## Problem

An Ising model on a square lattice of unit spacing has energy $-J\sum_{\langle ij\rangle}s_is_j$, with $s_i=\pm1$ and each interacting pair counted once. Every spin couples equally to the $z$ other spins in the block $|x|,|y|\le L$. The product $E=zJ$ is the same for both block sizes. These critical energies were made for the exercise and rounded:

| $L$ | $kT_c$ (meV) |
|---|---|
| 6 | 47.70 |
| 12 | 49.18 |

Each has an independent standard error $\sigma=$ 0.01 meV. Infer $E$, $J$ and the constant $b$ in the range correction derived below.

## Solution

**1. Nearest neighbours.** Let $x=zJ/kT$. On a tree, $(z-1)\tanh(x_c/z)=1$ gives $1/x_c=1-1/z-1/(3z^2)+O(z^{-3})$. The hypercubic lattice, $z=2d$, adds $z(z-2)/8$ square plaquettes per site. At fixed magnetisation $m$, each contributes $-(x/z)^4(1-m^2)^4$ to $\beta f$. The curvature at $m=0$ gains $x^4/z^2$ to leading order, which raises $x_c$ by $1/z^2$:

$$\frac{kT_c}{zJ}=1-\frac1z-\frac{4}{3z^2}+O(z^{-3}).$$

**2. Long range, $d=2$.** The block gives $z=4L(L+1)$ and mean squared distance $R^2=(2L+1)^2/6$. Rings of every length now enter at order $1/z$. Their sum is $\tfrac12\int\ln[1-x(1-m^2)p]$, where $\int$ means $\int d^2k/(2\pi)^2$ over the Brillouin zone and $p(\mathbf k)=z^{-1}\sum_{\mathbf r}e^{i\mathbf k\cdot\mathbf r}\simeq1-R^2k^2/4$. Zero curvature at $m=0$ requires

$$1-x+\int\frac{xp}{1-xp}=0,\qquad \frac{kT_c}{E}\simeq1-\int\frac{p}{1-p}.$$

The last integral diverges logarithmically at small $k$. To find the cut-off, add the entropy term $m^4/12$ and set $m=2\psi/R$. The critical functional becomes $\tfrac12(\nabla\psi)^2+4\psi^4/(3R^4)$. Its coupling has dimension $k^2$, so the lower cut-off scales as $R^{-2}$; the upper one scales as $R^{-1}$. Hence

$$\int\frac{d^2k}{(2\pi)^2}\frac{4}{R^2k^2}=\frac{2}{\pi R^2}(\ln R+\text{const}).$$

Once all tadpole insertions are absorbed in the mass, the remaining mass diagrams of two-dimensional $\psi^4$ theory are ultraviolet finite, so they change the constant alone. For large $R$ and fixed block shape, to order $R^{-2}$,

$$\boxed{kT_c=E\left[1-\frac{2}{\pi R^2}(\ln R+b)\right]}$$

**3. Inversion.** Write $y_i=kT_{c,i}$, $u_i=2/(\pi R_i^2)$, $g_i=1-u_i\ln R_i$ and $D=u_1g_2-u_2g_1$. The equations $y_i=Eg_i-Eb\,u_i$ give

$$E=\frac{u_1y_2-u_2y_1}{D},\qquad b=\frac{g_1y_2-g_2y_1}{u_1y_2-u_2y_1}.$$

**4. Errors.** Differentiation gives $\partial b/\partial y_1=-y_2/(E^2D)$ and $\partial b/\partial y_2=y_1/(E^2D)$. To first order in independent errors,

$$\sigma_E=\frac{\sigma\sqrt{u_1^2+u_2^2}}{|D|},\qquad \sigma_b=\frac{\sigma\sqrt{y_1^2+y_2^2}}{E^2|D|},\qquad \sigma_J=\frac{\sigma_E}{z}.$$

**Answer**

- $E=$ 50.002 ± 0.014 meV
- $b=$ 0.368 ± 0.017
- $J=$ 0.29763 ± 0.00008 meV for $L=$ 6
- $J=$ 0.08013 ± 0.00002 meV for $L=$ 12

These errors carry the data uncertainty through the boxed formula; they include no allowance for its omitted higher orders.

$kT_c$ is plotted against $1/R^2$ from the boxed formula, with $E$ and $b$ fixed at their inferred values, together with a straight line through the same two data points. The logarithm bends the formula's curve upwards to $E$ as $1/R^2\to0$, whereas the straight line ends 0.27 meV below it.

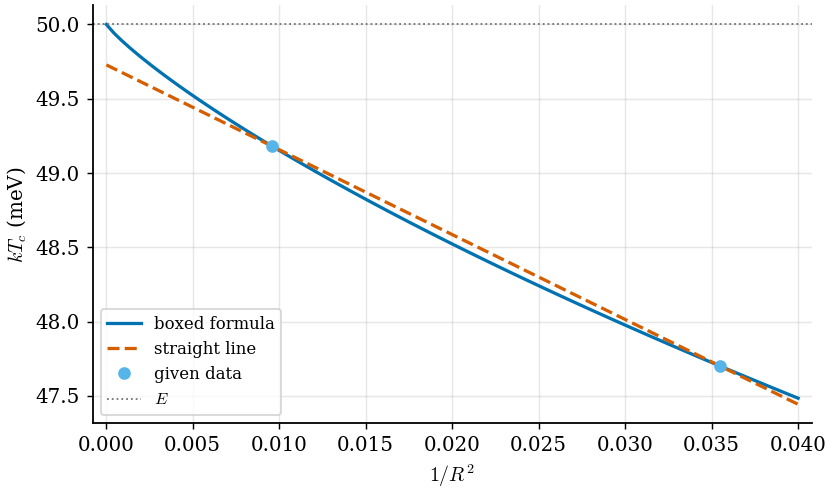

